# Three-radius model of a harmonically trapped condensate

## Problem (25 points)

A model gas has $N=$ 10⁵ bosons of mass 174 amu (ytterbium-174) and an assumed s-wave scattering length $a=$ 5.5 nm. All atoms occupy one condensate mode at zero temperature. The trap is

$$V(\mathbf r)=\tfrac12 m\sum_{i=1}^{3}\omega_i^2x_i^2 ,$$

with frequencies $\omega_i/2\pi$ of 50, 100 and 200 s⁻¹. The mean-field energy without its gradient term (Thomas–Fermi functional) is

$$E[n]=\int d^3r\left[V n+\tfrac12 g n^2\right],\qquad g=\frac{4\pi\hbar^2a}{m},\quad a>0 .$$

Conventions: $\int n\,d^3r=N$, $\bar\omega=(\omega_1\omega_2\omega_3)^{1/3}$, $a_{\rm ho}=\sqrt{\hbar/(m\bar\omega)}$. Energies are measured from the trap minimum, without zero-point energy.

The model restricts the density to a family with three free parameters, the radii $R_i$:

$$n(\mathbf r)=n_0\Big(1-\sum_i \frac{x_i^2}{R_i^2}\Big)\ \text{where this is positive, and } 0 \text{ elsewhere.}$$

- (a) Find the energy per atom as a function of the radii. (6)
- (b) Find the radii that minimise it. (5)
- (c) Find the chemical potential $\mu$, $E/N$ and $E_{\rm int}/N$. (5)
- (d) Show that no other density has a lower $E[n]$, and state the general result. (5)
- (e) Evaluate the results, and find the coefficients of the omitted gradient term. (4)

## Solution

### (a) Energy of the family

Put $x_i=R_iu_i$, $u^2=\sum_iu_i^2$ and $P=R_1R_2R_3$. The cloud becomes the unit ball, and normalisation gives

$$N=n_0P\,4\pi\int_0^1(1-u^2)u^2\,du=\frac{8\pi}{15}n_0P
\quad\Rightarrow\quad n_0=\frac{15N}{8\pi P}.$$

The mean square radius in scaled coordinates is

$$\langle u^2\rangle=\frac{\int_0^1(1-u^2)u^4\,du}{\int_0^1(1-u^2)u^2\,du}=\frac{2/35}{2/15}=\frac37 .$$

The three directions share this equally, so $\langle x_i^2\rangle=R_i^2/7$. For the interaction,

$$\frac{E_{\rm int}}{N}=\frac{g n_0^2P}{2N}\,4\pi\int_0^1(1-u^2)^2u^2\,du=\frac{g n_0^2P}{2N}\,\frac{32\pi}{105}=\frac27\,g n_0 .$$

Inserting $n_0$ and adding the trap energy gives

$$\boxed{\;\frac EN=\frac m{14}\sum_i\omega_i^2R_i^2+\frac{15\,gN}{28\pi R_1R_2R_3}\;}$$

*Marks: normalisation 2, trap energy 2, interaction energy 2.*

### (b) Radii

Setting the derivative with respect to $R_i$ to zero and multiplying by $7R_i$ gives

$$m\omega_i^2R_i^2=\frac{15\,gN}{4\pi P}=2gn_0 .$$

The right side is the same for all $i$, so $\omega_iR_i$ is the same for all $i$. With $\bar R=P^{1/3}$ this means $R_i=\bar R\,\bar\omega/\omega_i$. Then

$$\bar R^5=\frac{15\,gN}{4\pi m\bar\omega^2}=\frac{15N\hbar^2a}{m^2\bar\omega^2}=15\,N a\,a_{\rm ho}^4 ,$$

$$\boxed{\;\bar R=a_{\rm ho}\left(\frac{15Na}{a_{\rm ho}}\right)^{1/5},\qquad R_i=\frac{\bar\omega}{\omega_i}\bar R\;}$$

In the variables $y_i=\ln R_i$, the energy is a sum of positive multiples of $e^{2y_1}$, $e^{2y_2}$, $e^{2y_3}$ and $e^{-(y_1+y_2+y_3)}$. This sum is strictly convex, so the stationary point is the unique minimum within the family.

*Marks: stationarity 2, closed form 2, minimum 1.*

### (c) Chemical potential and energies

At the minimum the derivatives with respect to the radii vanish. Hence $\mu=dE/dN$ can be taken at fixed $R_i$. The trap energy is then proportional to $N$ and the interaction energy to $N^2$:

$$\mu=\frac{E_{\rm trap}}N+2\,\frac{E_{\rm int}}N .$$

From (b), $E_{\rm trap}/N=\frac1{14}\cdot3\cdot2gn_0=\frac37gn_0$, and from (a), $E_{\rm int}/N=\frac27gn_0$. Therefore $\mu=gn_0$, and

$$\boxed{\;\frac EN=\frac57\mu,\qquad \frac{E_{\rm int}}N=\frac27\mu\;}$$

Since $2gn_0=m\omega_i^2R_i^2=m\bar\omega^2\bar R^2$,

$$\boxed{\;\mu=\tfrac12m\bar\omega^2\bar R^2=\frac{\hbar\bar\omega}2\left(\frac{15Na}{a_{\rm ho}}\right)^{2/5},\qquad R_i=\sqrt{\frac{2\mu}{m\omega_i^2}}\;}$$

Check: $\mu\propto N^{2/5}$, so $\int_0^N\mu(N')\,dN'=\frac57\mu N$, which agrees with $E$.

The trap energy per atom is compared with the interaction energy as all three radii of (b) are multiplied by a common factor $s$, with $N$, $a$ and the trap frequencies fixed and $\mu$ kept at its value for $s=1$. The trap energy rises with $s$ and the interaction energy falls, and their sum has its minimum of $\frac57\mu$ at $s=1$. The two contributions are not equal there: the trap energy is the larger, by a factor of 3/2.

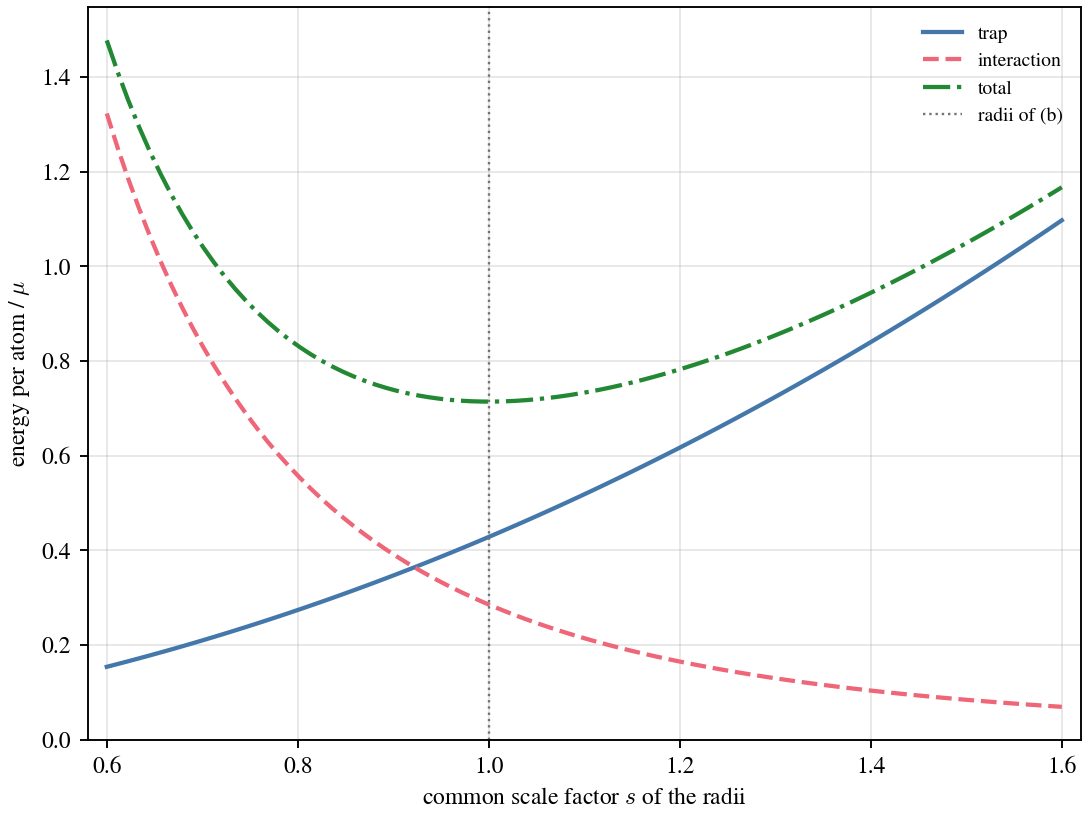

*Marks: derivative 2, energy fractions 2, closed form 1.*

### (d) Comparison with all densities

Inside the cloud, $V=\mu\sum_ix_i^2/R_i^2$ and $gn=\mu\big(1-\sum_ix_i^2/R_i^2\big)$, so $V+gn=\mu$. Outside, $n=0$ and $V>\mu$.

Let $n'\ge0$ be any other density with the same $N$ and finite energy. Because $\int(n'-n)\,d^3r=0$, a term with $\mu$ can be subtracted freely:

$$E[n']-E[n]=\int(V+gn-\mu)(n'-n)\,d^3r+\frac g2\int(n'-n)^2\,d^3r .$$

The first integrand is zero inside and equals $(V-\mu)n'\ge0$ outside. The second integral is positive unless $n'=n$ almost everywhere. The minimum of the three-radius model is therefore the minimum over all densities, and the general Thomas–Fermi profile is

$$\boxed{\;n(\mathbf r)=\frac{\mu-V(\mathbf r)}g\ \text{ for }V<\mu,\qquad n=0\ \text{ otherwise}\;}$$

with the $\mu$, $R_i$ and energies of (c). The restriction to three parameters costs no energy.

*Marks: local condition 2, inequality 2, conclusion 1.*

### (e) Numbers and the gradient term

The trap has $\bar\omega/2\pi=$ 100 s⁻¹ and $a_{\rm ho}=$ 762 nm, so $Na/a_{\rm ho}=$ 722. The central density is $n_0=$ 5.12 × 10¹⁴ cm⁻³, and $\mu/k_B=$ 9.86 × 10⁻⁸ K.

In the table, the model column uses the radii of (b) in the energy expressions of (a) and in $\mu=gn_0$. The general column uses the closed form for $\mu$ and the fractions $5/7$ and $2/7$.

| Quantity | Three-radius model (s⁻¹) | General statement (s⁻¹) |
|---|---|---|
| $\mu/h$ | 2055 | 2055 |
| $E/(Nh)$ | 1468 | 1468 |
| $E_{\rm int}/(Nh)$ | 587.0 | 587.0 |

The full mean-field functional also contains $\frac{\hbar^2}{2m}\int|\nabla\sqrt n|^2d^3r$. With $n=n_0f^2$ and the scaled coordinates of (a), it reads

$$\frac{E_{\rm full}}{\mu n_0P}=\int d^3u\left[\sum_i\kappa_i\Big(\frac{\partial f}{\partial u_i}\Big)^2+u^2f^2+\tfrac12f^4\right],$$

$$\kappa_i=\frac{\hbar^2}{2mR_i^2\mu}=\left(\frac{\hbar\omega_i}{2\mu}\right)^2=\left(\frac{\omega_i}{\bar\omega}\right)^2\left(\frac{15Na}{a_{\rm ho}}\right)^{-4/5}.$$

| $\omega_i/2\pi$ (s⁻¹) | $R_i$ (nm) | $\kappa_i$ |
|---|---|---|
| 50 | 9770 | 1.48 × 10⁻⁴ |
| 100 | 4890 | 5.92 × 10⁻⁴ |
| 200 | 2440 | 0.00237 |

All three coefficients are below $1/100$ here. At fixed frequency ratios they tend to zero as $Na/a_{\rm ho}\to\infty$; the Thomas–Fermi functional is the one with $\kappa_i=0$.

*Marks: numerical results 2, gradient coefficients 2.*